FRIEDEL SUM RULE

Statement

Let an impurity replace a host atom in a metal, and let its valence exceed that of the host atom by Z. When the electron gas screens the impurity perfectly, the scattering phase shifts at the Fermi wave number k_F satisfy

Z = (2/π) Σ_l (2l+1) δ_l(k_F).   (1)

Each term is the number of electrons displaced into the channel of angular momentum l, bound states included. A d channel that holds N_d displaced electrons therefore has δ_2(k_F) = πN_d/10. Problems 1 to 4 prove the rule, and Problems 5 to 7 apply it to a 3d virtual bound state in a jellium model of aluminium.

Premises and conventions

Units are SI, the electron has mass m and charge −e, and the temperature is zero. The host is jellium of electron density n = k_F³/(3π²). Its Fermi energy E_F = ħ²k_F²/(2m) is measured from the band bottom and is held fixed. Its density of states at E_F, per volume and for both spins, is g = mk_F/(π²ħ²).

The electrons move independently in a static, spherical, spin-independent potential energy V(r), which stands for the impurity together with its screening cloud. In the model V vanishes beyond a radius a, the product rV is bounded, and there is no bound or half-bound state at zero energy.

At energy E = ħ²k²/(2m), the radial function u(r), which is r times the radial part of the wave function, obeys

u″ + [k² − (2m/ħ²)V − l(l+1)/r²] u = 0,   u(0) = 0,   (2)

u → sin(kr − lπ/2 + δ_l(k)) as r → ∞.   (3)

Primes denote derivatives with respect to r. The multiple of π in δ_l is fixed by switching V on gradually and following δ_l continuously from zero. This branch is continuous for k > 0 and tends to zero as k → ∞. Limits of large radius are taken in each channel before summing over l.

Problem 1. Counting levels in a sphere

Place the impurity at the centre of a hard-walled sphere of large radius R. Show that the number of extra electrons in channel l, averaged over R, is

ΔN_l = (2/π)(2l+1) δ_l(k_F).   (4)

Solution. The wall requires u(R) = 0, so by (3) the levels of positive energy satisfy

kR − lπ/2 + δ_l(k) = νπ,   ν an integer.

For large R the left side increases with k, so a positive phase shift lowers each level. As V is switched on, a level drops below E_F each time the left side, taken at k_F, rises through a multiple of π. A level leaves each time it falls through one.

Put x = (k_F R − lπ/2)/π and y = δ_l(k_F)/π. The net gain of levels below E_F is ⌊x + y⌋ − ⌊x⌋, where ⌊x⌋ is the largest integer not exceeding x. Write y = j + f, with j an integer and 0 ≤ f < 1. When R runs through an interval π/k_F, x increases by one. The gain equals j + 1 over a fraction f of this interval and j over the rest, so its mean is y.

Each level has 2l+1 orientations and two spin states. Multiplying y by 2(2l+1) gives (4).

Problem 2. Bound states

Show that (4) contains the electrons in bound states, so that no separate term is to be added. Verify this for the s wave of a square well, V = −ħ²K₀²/(2m) for r < a.

Solution. The count of Problem 1 holds with any positive energy in place of E_F. Differentiating it gives the change in the continuum density of states,

ΔD_l(E) = (2/π)(2l+1) dδ_l/dE.   (5)

The continuum thus gains (2/π)(2l+1)[δ_l(k_F) − δ_l(0)] electrons, where δ_l(0) is the limit k → 0. If the channel has b_l bound levels, they hold a further 2(2l+1)b_l electrons. For a potential of finite range without a zero-energy state, Levinson's theorem gives δ_l(0) = πb_l. The bound-state term then cancels the lower limit, and the total is (4).

In the square well, u is proportional to sin Kr inside, with K² = k² + K₀². Matching u′/u at r = a gives tan(ka + δ_0) = (k/K) tan Ka. The required branch is

δ_0 = (K − k)a + arctan[(k − K) sin Ka cos Ka / (K cos²Ka + k sin²Ka)].   (6)

It is continuous because the denominator is positive for k > 0, and it vanishes as k → ∞. At k → 0 it becomes

δ_0(0) = K₀a − arctan(tan K₀a) = π⌊K₀a/π + 1/2⌋.

A bound s state with inner wave number K satisfies −K cot Ka = √(K₀² − K²). The left side rises from zero to infinity on each interval (j − 1/2)π < Ka < jπ, with j = 1, 2, …, while the right side falls. There is one root for each such interval that begins below K₀a. Hence b_0 = ⌊K₀a/π + 1/2⌋, in agreement with Levinson's theorem.

For an assumed well with K₀a = 2 and k_F a = 1, there is one bound level and δ_0(k_F) = 1.62. The bound level holds two electrons, the continuum changes by −0.966, and ΔN_0 = 1.034.

Since (6) is continuous in K₀ at k = k_F, the total does not jump when a deepening well binds a new level. The two electrons of that level are taken from the continuum.

Problem 3. Locating the displaced electrons

Remove the wall. Show that the number of extra electrons of channel l within a large distance R of the impurity is

ΔN_l(R) = (2/π)(2l+1) [δ_l − (−1)^l sin δ_l sin(2k_F R + δ_l)/(2k_F R)] + O(R⁻²),   (7)

with δ_l taken at k_F.

Solution. Let v = ∂u/∂k. Differentiating (2) with respect to k and combining the result with (2) gives (u′v − uv′)′ = 2ku². Both u and v vanish at the origin. Inserting (3) at the upper limit, with θ = kR − lπ/2 + δ_l, gives

∫₀^R u² dr = (u′v − uv′)/(2k) = (R + dδ_l/dk)/2 − sin 2θ/(4k).

Subtract the same expression for the free wave u₀, which has δ_l = 0:

∫₀^R (u² − u₀²) dr = (1/2) dδ_l/dk − (−1)^l sin δ_l cos(2kR + δ_l)/(2k).

The functions √(2/π) u are normalised to a delta function in k. The continuum contribution is therefore this expression multiplied by 2(2l+1)(2/π) and integrated from 0 to k_F.

The first term, together with the bound states, gives (4) as in Problem 2, because the bound-state weight outside R decays exponentially. Integrating the second term by parts gives the oscillating term of (7) from the upper limit. The lower limit contributes nothing at this order, by the threshold law sin δ_l = O(k^(2l+1)) for potentials of finite range.

For l > 0 the outer wave differs from (3) by a finite series in 1/(kr). This adds terms of the form sin δ_l exp(2ikR + iδ_l)/[k(kR)^p], with 1 ≤ p ≤ 2l. The threshold law keeps them finite at k = 0, and integration by parts shows that they contribute O(R⁻²).

For the well of Problem 2 at R = 20a, direct integration of the bound and continuum densities gives 1.045 electrons, and (7) gives 1.045. As R → ∞, (7) tends to (4). The electrons counted in the sphere thus belong to a cloud around the impurity.

Problem 4. Perfect screening

Show that a finite total displaced number ΔN = Σ_l ΔN_l must equal Z, which proves (1). Then find the screening wave number q that (1) requires of V = −Ze² exp(−qr)/(4πε₀r) to first order in Z.

Solution. The charge within R is e[Z − ΔN(R)], where ΔN(R) is the sum of (7) over l. By Gauss's law, the non-oscillating part of the electrostatic potential far away is

φ = e(Z − ΔN)/(4πε₀r).

A weak, slowly varying potential shifts the local band bottom by −eφ and changes the electron density by geφ. This tail would put ge²(Z − ΔN)R²/(2ε₀) electrons inside R, to leading order. That number grows without bound unless ΔN = Z. Inserting (4) gives (1).

To first order in V the phase shifts are given by the Born formula

δ_l = −(2mk/ħ²) ∫₀^∞ V(r) j_l(kr)² r² dr,

where j_l is a spherical Bessel function. The identity Σ_l (2l+1) j_l² = 1 gives

ΔN = −[4mk_F/(πħ²)] ∫₀^∞ V r² dr = −g ∫ V d³r.

Treat the exponential potential as the limit a → ∞ of one cut off at a. Then ∫ V d³r = −Ze²/(ε₀q²), and ΔN = Z requires

q² = ge²/ε₀ = 4k_F/(πa₀),

with a₀ the Bohr radius. This is the Thomas–Fermi screening wave number.

Problem 5. Residual resistivity

Let the host have z conduction electrons per atom, and let a small fraction c of its atoms be replaced by impurities that scatter independently. Using the Boltzmann equation for elastic scattering, show that the resistivity is

ρ = ρ₁S,   ρ₁ = 4πħc/(ze²k_F),   S = Σ_l (l+1) sin²(δ_l − δ_(l+1)),   (8)

with all phase shifts taken at k_F.

Solution. The Boltzmann equation gives ρ = m/(ne²τ), with 1/τ = (cn/z)(ħk_F/m)σ. Here σ = ∫ |F|² (1 − cos ϑ) dΩ is the transport cross section for scattering angle ϑ, and the amplitude is

F = (1/k_F) Σ_l (2l+1) exp(iδ_l) sin δ_l P_l(cos ϑ).

Orthogonality of the Legendre polynomials P_l gives

∫ |F|² dΩ = (4π/k_F²) Σ_l (l+1)(sin²δ_l + sin²δ_(l+1)).

Their recurrence (2l+1)μP_l = (l+1)P_(l+1) + lP_(l−1), with μ = cos ϑ, gives

∫ |F|² cos ϑ dΩ = (4π/k_F²) Σ_l 2(l+1) sin δ_l sin δ_(l+1) cos(δ_l − δ_(l+1)).

Subtract, using sin²α + sin²β − 2 sin α sin β cos(α − β) = sin²(α − β). The result is σ = 4πS/k_F², and (8) follows.

Problem 6. The virtual bound state

Model a d level that lies in the continuum by a resonance of energy E_d and constant half-width Γ. In an energy interval containing E_d and E_F, take

cot δ_2(E) = (E_d − E)/Γ,   0 < δ_2 < π.

Show that N_d displaced d electrons, with 0 < N_d < 10, imply

E_d − E_F = Γ cot(πN_d/10),   ΔD_2(E_F) = [10/(πΓ)] sin²(πN_d/10).   (9)

Solution. For l = 2, (4) reads N_d = 10δ_2/π, so δ_2(E_F) = πN_d/10. Inserting this in the resonance form gives the first relation.

Differentiating the resonance form gives dδ_2/dE = sin²δ_2/Γ. By (5),

ΔD_2(E) = [10/(πΓ)] sin²δ_2 = (10/π) Γ/[(E − E_d)² + Γ²].

This Lorentzian peak is the virtual bound state, and its value at E_F is the second relation. Its centre lies above E_F for N_d < 5, at E_F for N_d = 5, and below E_F for N_d > 5.

Problem 7. A 3d impurity in aluminium

Model aluminium as jellium with an assumed density n = 1.8 × 10²³ cm⁻³ and an assumed valence z = 3. Give the impurity an assumed half-width Γ = 0.5 eV and N_d + z* valence electrons, of which N_d are displaced into the d channel. Assume equal s and p phase shifts, δ_0 = δ_1 = η, and none for l > 2.

Find the level position, the added density of states and the resistivity at c = 1 % for the assumed values z* = 3 and z* = 2. All results are those of this model.

Solution. The host has k_F = 17.5 nm⁻¹ and E_F = 11.6 eV, so ρ₁ = 9.85 × 10⁻⁹ Ω m.

The valence difference is Z = N_d + z* − z. With δ_2 = πN_d/10, the sum rule (1) reads Z = 8η/π + N_d. Therefore

η = π(z* − z)/8,   S = 2 sin²(δ_2 − η) + 3 sin²δ_2.

For z* = 3, η vanishes and the d channel carries the whole screening charge. Then Z = N_d and

ρ = 5ρ₁ sin²(πN_d/10).

For z* = 2, Z = N_d − 1. The s and p channels together must expel one electron, and η = −π/8. Equations (8) and (9) give the following values.

N_d | E_d − E_F (eV) | ΔD_2(E_F) (eV⁻¹) | S for z* = 3 | S for z* = 2
1 | 1.54 | 0.61 | 0.48 | 1.13
3 | 0.36 | 4.17 | 3.27 | 3.85
5 | 0 | 6.37 | 5.00 | 4.71
7 | -0.36 | 4.17 | 3.27 | 2.51
9 | -1.54 | 0.61 | 0.48 | 0.30

Each tabulated E_d lies above the band bottom, as a virtual bound state requires. The resistivity does not depend on Γ, because the electron count fixes the phase shifts at E_F.

For z* = 3, the resistivity is symmetric about N_d = 5. There δ_2 = π/2, the resonance is centred on E_F, and ρ has its maximum of 4.93 × 10⁻⁸ Ω m.

For z* = 2, combining the two squared sines gives

S = 5/2 − (1/2)√(13 + 6√2) cos(2δ_2 + χ),   χ = arctan[√2/(3 + √2)].

The maximum lies at 2δ_2 + χ = π, that is, at N_d = 5 − 5χ/π = 4.51, where ρ = 4.75 × 10⁻⁸ Ω m. The negative p phase shift imposed by the sum rule thus moves the resistivity maximum below half filling of the d shell.

The resistivity ρ from (8) is plotted against N_d for both values of z*, at fixed c = 1 % and z = 3. The curve for z* = 3 is symmetric about N_d = 5 and vanishes for an empty or a full d channel. The curve for z* = 2 peaks slightly lower, at N_d = 4.51, and stays above zero at both ends because the s and p channels still scatter.

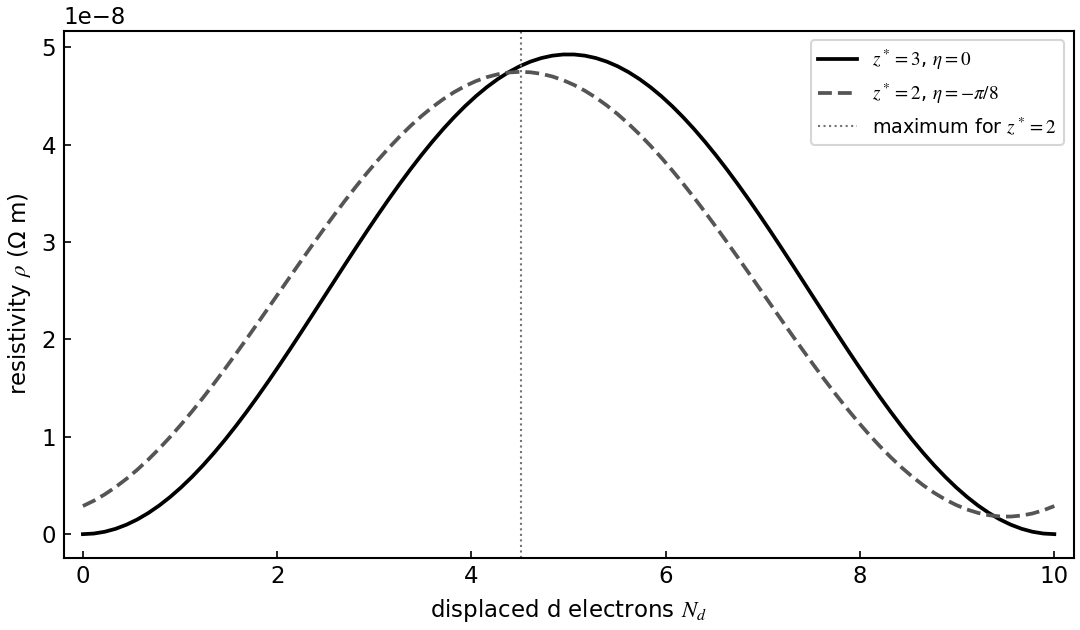

